# One kicked atom, on a loop with and without grain

Kick one short piece of a uniform elastic loop along its length. Two sharp fronts run off in opposite directions, and the piece stops, displaced, until they return. Now build the loop from 40 equal masses $m$ joined by springs $k$, and give atom 0 a speed $v_0$. Its classical motion, summed exactly over the normal modes, is the olive curve.

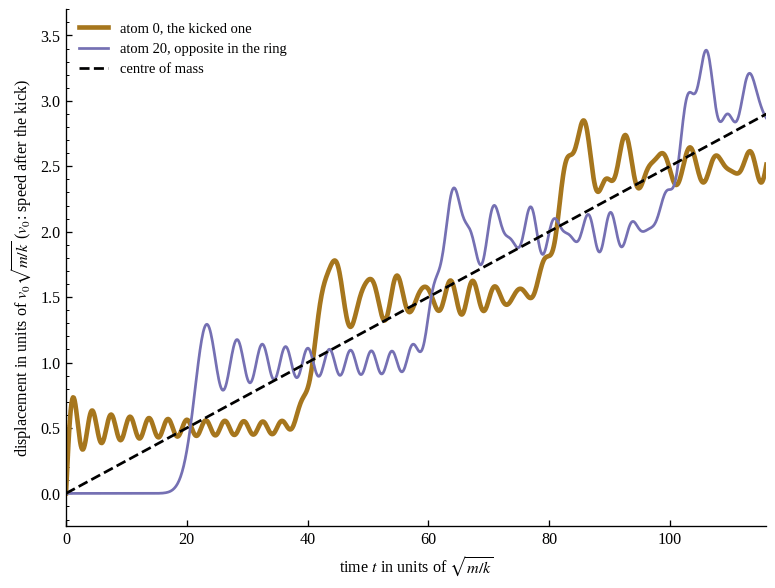

## What carries over: the staircase

Follow atom 0 to its first plateau and read the mean height $h$ there, in the units of the axis. Long waves travel one atom spacing per time unit, so the two fronts together leave two more atoms displaced by $h$ in each unit. Momentum is conserved, so the sum of all displacements must grow at rate 1. That requires $2h = 1$, which your reading can test.

Near $t = 40$ both fronts come home together and lift atom 0 by $2h$. One such step per circuit gives a mean speed of $1/40$, the slope of the dashed line. The atom keeps up with the centre of mass by waiting and jumping. Atom 20 does the same, half a circuit out of step.

## What changes: the ripples

On the continuous loop all wavelengths travel equally fast, so the plateaus would be flat. In the chain, a wave with phase difference $q$ between neighbours has frequency $2\sin(q/2)$ and group velocity $\cos(q/2)$, in the same units. The fastest vibration, with neighbours moving oppositely, does not travel at all.

Atom 0 shows this sorting. Ten ripples after its first peak, about 31 time units have passed: 3.1 per ripple, matching the period $2\pi/2 = \pi$ of the vibration that stays behind. After the step near $t = 40$, the first two olive peaks are almost twice as far apart. These are longer waves, which travel faster and so complete the circuit first.